Question: How does the etch rate vary with radius on a spinning wafer that is fed at its centre?

I want to thin a 150 mm GaAs wafer by dispensing a bromine solution onto its centre while it spins. Suppose the etch is limited by the transport of bromine to the surface. How does the rate depend on radius, spin speed and flow rate, and can I flatten the profile by adjusting the last two? I would like to see the derivation from the flow equations.

Answer:

If the layer depleted of bromine is much thinner than the liquid film, and the film's inertia in the rotating frame can be neglected, the rate varies as ω^(4/9) Q^(1/9) r^(−2/9), where ω is the angular speed, Q the dispensed volume per unit time and r the radius. These two conditions confine the law to a range of radii whose ends depend on ω and Q (Section 7). Within that range, ω and Q set the size of the rate and leave its radial shape unchanged.

1. Premises and notation

Let z be the height above the wafer, h(r) the film thickness, and u and w the radial and vertical velocities. The liquid has kinematic viscosity ν. The etchant has diffusivity D, concentration c and feed concentration c₀.

(a) The liquid is Newtonian and incompressible, with constant properties. It issues from a point on the axis and covers a flat wafer in steady, laminar, axisymmetric flow. It does not slip on the wafer, its free surface is smooth and free of stress, and it leaves the rim without affecting the flow upstream.

(b) The film is thin (h ≪ r) and turns with the wafer, so that viscous stress balances the centrifugal force. Inertia in the rotating frame is dropped, as are the pressure gradients due to gravity and surface tension.

(c) The etchant is dilute and does not react in the liquid. At the wafer it reacts so fast that c = 0 there. Neither solvent nor etchant crosses the free surface, and radial diffusion is dropped.

(d) The thickness δ of the depleted layer is much smaller than h.

The mass-transfer coefficient km is referred to the feed concentration: the etchant flux into the wafer is km c₀ = D ∂c/∂z at z = 0.

2. The film

By (b), the radial force balance is

ν ∂²u/∂z² = −ω²r.

Integrate twice, with u = 0 at z = 0 and ∂u/∂z = 0 at z = h. In terms of ζ = z/h,

u = (ω²r h²/ν)(ζ − ζ²/2).   (1)

The whole feed crosses every circle of radius r. The integral of ζ − ζ²/2 from 0 to 1 is 1/3, so

Q = 2πr ∫₀ʰ u dz = 2πω²r²h³/(3ν).

Solving for the thickness gives

h = A r^(−2/3),   A = [3νQ/(2πω²)]^(1/3).   (2)

The shear rate at the wafer, G = ∂u/∂z at z = 0, follows from (1) and (2):

G = ω²r h/ν = b r^(1/3),   b = (ω²/ν)[3νQ/(2πω²)]^(1/3).   (3)

Because ω²/ν = 3Q/(2πA³), we can also write

b = 3Q/(2πA²),   u = [3Q/(2πrh)](ζ − ζ²/2).   (4)

The volume flow passing below height z is

q = 2πr ∫₀ᶻ u dz = Q(3ζ² − ζ³)/2.

Continuity requires w = −(1/(2πr)) ∂q/∂r at fixed z. With dq/dζ = 2πrhu and ∂ζ/∂r = −(ζ/h) dh/dr, this gives

w = ζ u dh/dr.   (5)

The streamlines are therefore the curves of constant ζ, which approach the wafer as the film thins.

3. The transport equation

By (c), the concentration obeys

u ∂c/∂r + w ∂c/∂z = D ∂²c/∂z².

Put c = c₀θ(r, ζ). The radial derivative at fixed z becomes c₀[∂θ/∂r − (ζ/h)(dh/dr) ∂θ/∂ζ]. Multiplied by u, its second term cancels w ∂c/∂z because of (5). What remains is

u ∂θ/∂r = (D/h²) ∂²θ/∂ζ².

Inserting u from (4),

(ζ − ζ²/2) ∂θ/∂r = [2πDr/(3Qh)] ∂²θ/∂ζ².

The factor in square brackets is proportional to r^(5/3). Absorb it into a dimensionless radial coordinate:

X = ∫₀ʳ 2πDr′/[3Qh(r′)] dr′ = πDr²/(4Qh).   (6)

The problem is now free of parameters:

(ζ − ζ²/2) ∂θ/∂X = ∂²θ/∂ζ²,   (7)

with θ = 1 at X = 0, θ = 0 at ζ = 0, and ∂θ/∂ζ = 0 at ζ = 1.

4. The thin depleted layer

Near the wafer ζ − ζ²/2 reduces to ζ, and (7) is then unchanged when ζ is multiplied by any factor and X by its cube. The layer thus grows as X^(1/3). Define

ε = (9X)^(1/3),   δ = εh,   η = ζ/ε = z/δ,

where the 9 is chosen to simplify the solution. Premise (d) now reads ε ≪ 1.

Regard θ as a function of ε and η. Since dε/dX = 3/ε², the operator ∂/∂X becomes (3/ε³)(ε ∂/∂ε − η ∂/∂η), and ∂²/∂ζ² becomes ε⁻² ∂²/∂η². Equation (7) turns into

∂²θ/∂η² = 3(η − εη²/2)(ε ∂θ/∂ε − η ∂θ/∂η).   (8)

Expand θ = θ₀(η) + εθ₁(η) + …, and let primes on these functions denote d/dη. At lowest order,

θ₀″ + 3η²θ₀′ = 0.

The wall condition is θ₀(0) = 0. As X → 0 at fixed ζ, η tends to infinity, so the feed condition is θ₀(∞) = 1. One integration gives θ₀′ ∝ exp(−η³). The substitution y = η³ shows that ∫₀^∞ exp(−η³) dη = Γ(1/3)/3 = Γ(4/3), where Γ is the gamma function. Hence

θ₀ = [1/Γ(4/3)] ∫₀^η exp(−t³) dt.   (9)

At the free surface, η = 1/ε, this solution has a gradient proportional to exp(−1/ε³). That vanishes faster than any power of ε, so the no-flux condition is met to every order of the expansion.

5. The coefficient and the etch rate

From (6) and (2), δ³ = 9Xh³ = (9π/4) D A² r^(2/3)/Q. By (4), A²/Q = 3/(2πb). Therefore

δ³ = (27/8) D r^(2/3)/b = (27/8) D r/G.   (10)

The wall gradient of (9) gives km = D/[Γ(4/3) δ], that is,

km = C (D²G/r)^(1/3) = C D^(2/3) b^(1/3) r^(−2/9),   (11)

C = 2/[3Γ(4/3)] = 0.7466.

Equation (3) gives b = (3/(2π))^(1/3) ω^(4/3) Q^(1/3) ν^(−2/3), so that

km = 0.6877 D^(2/3) ν^(−2/9) ω^(4/9) Q^(1/9) r^(−2/9).   (12)

Equation (10) shows where the nonuniformity comes from. A constant δ would need a shear rate proportional to r. The thinning of the film holds its growth to r^(1/3), so the depleted layer thickens outward as r^(2/9).

If one formula unit of the solid consumes s molecules of etchant and the solid has molar volume Vm, the surface recedes at the speed

v = Vm c₀ km/s.   (13)

For two radii, (11) and (13) give

v(r₁)/v(r₂) = (r₂/r₁)^(2/9).   (14)

This ratio contains neither ω nor Q. Doubling the spin speed multiplies the rate by 1.36 and doubling the flow multiplies it by 1.08, at every radius where the premises hold.

6. The first correction in δ/h

The terms of order ε in (8) give

θ₁″ + 3η²θ₁′ − 3ηθ₁ = (3/2)η³θ₀′,

with θ₁ = 0 at η = 0 and at infinity. Using θ₀″ = −3η²θ₀′, the operator on the left turns η²θ₀′ into (2 − 15η³)θ₀′, and it turns η(1 − θ₀) into −2θ₀′. It therefore turns their sum into −15η³θ₀′. Both functions vanish at both ends, so

θ₁ = −[η²θ₀′ + η(1 − θ₀)]/10.

The slope at the wall is θ₁′(0) = −1/10. To first order in ε, the coefficient (11) is thus multiplied by

1 − Δ,   Δ = Γ(4/3) ε/10.   (15)

Since ε grows as r^(8/9), this correction steepens the outward fall of the rate.

7. The range of radii

To express the neglect of inertia in (b) as a condition on r, define E = ωh²/ν. By (1), u is of order Eωr, so the convective acceleration is of order E²ω²r. The azimuthal Coriolis acceleration 2ωu, balanced by viscosity, makes the liquid lag behind the wafer by a velocity of order ωuh²/ν, or E²ωr. That lag produces a radial Coriolis acceleration, again of order E²ω²r. Compared with the centrifugal term ω²r, the dropped terms are of order E². From (2),

E² = (rᵢ/r)^(8/3),   rᵢ = [3Q/(2π)]^(1/2) (νω)^(−1/4).

Eliminating Q from ε³ = 9πDr²/(4Qh) gives ε³E² = 27D/(8ν). Hence

ε³ = (r/rₒ)^(8/3),   rₒ = rᵢ [8ν/(27D)]^(3/8).

The conditions E² ≪ 1 and ε ≪ 1 confine (11) to radii well between rᵢ and rₒ, and together they require a large Schmidt number ν/D. The divergence of (11) on the axis lies outside this range.

The integral (6) does pass through the central region, and its weight can be found directly. If the wafer were inert inside a radius r₀, the integral would start at r₀. Then X would be multiplied by 1 − (r₀/r)^(8/3), and km by [1 − (r₀/r)^(8/3)]^(−1/3). For r₀ = rᵢ the latter factor is 1 + E²/3 to first order. Removing all consumption inside rᵢ thus changes km by a term of the order already dropped in (b).

8. Numerical illustration

Take the 150 mm wafer at 20 revolutions per second, fed with Q = 10 cm³/s of solution containing c₀ = 100 mol/m³ of Br₂. For a model of bromine etching GaAs, assume ν = 10⁻⁶ m²/s, D = 10⁻⁹ m²/s, Vm = 27 cm³/mol and s = 3 molecules of Br₂ per formula unit. The results below belong to this model.

The angular speed is ω = 126 rad/s, and the bounding radii are rᵢ = 20.6 mm and rₒ = 174 mm. Equations (2), (11), (13) and (15) give, at two inner radii and at the rim:

r (mm) | h (μm) | E² | ε = δ/h | km (μm/s) | v (nm/s) | Δ (%)
45 | 53.1 | 0.13 | 0.30 | 70.4 | 63.3 | 2.7
60 | 43.8 | 0.058 | 0.39 | 66.0 | 59.4 | 3.5
75 | 37.7 | 0.032 | 0.47 | 62.8 | 56.5 | 4.2

The columns km and v are the leading-order values, and Δ is the fraction by which (15) lowers them.

The etch rate v is plotted on a logarithmic scale from r = 45 mm to the rim, at leading order for 20 revolutions per second and Q = 10 cm³/s, and again with either ω or Q doubled. These three curves are parallel: doubling ω raises the rate by the factor 1.36 and doubling Q by 1.08, but neither flattens the profile. The lowest curve includes the correction (15) at the original speed and flow, and it falls slightly more steeply.

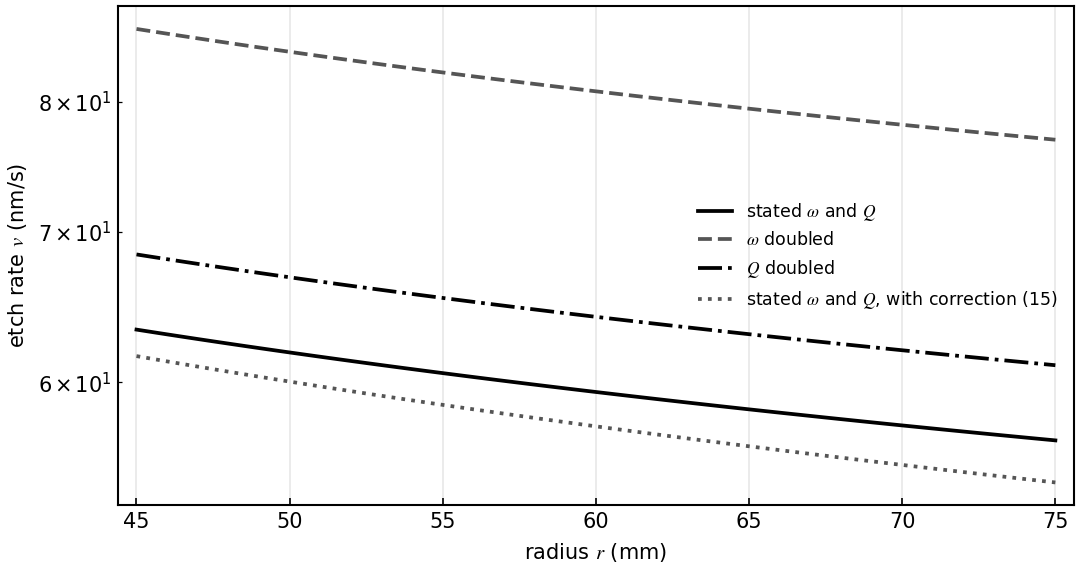

At leading order, removing 50 μm at the rim takes 884 s. In that time the wafer loses 56.0 μm at r = 45 mm, so it ends up 6.0 μm thinner there than at the rim. By (14), this difference is the same for any spin speed and flow that satisfy the premises. With the correction (15) included, and the same depth removed at the rim, the difference at the stated speed and flow is 6.9 μm.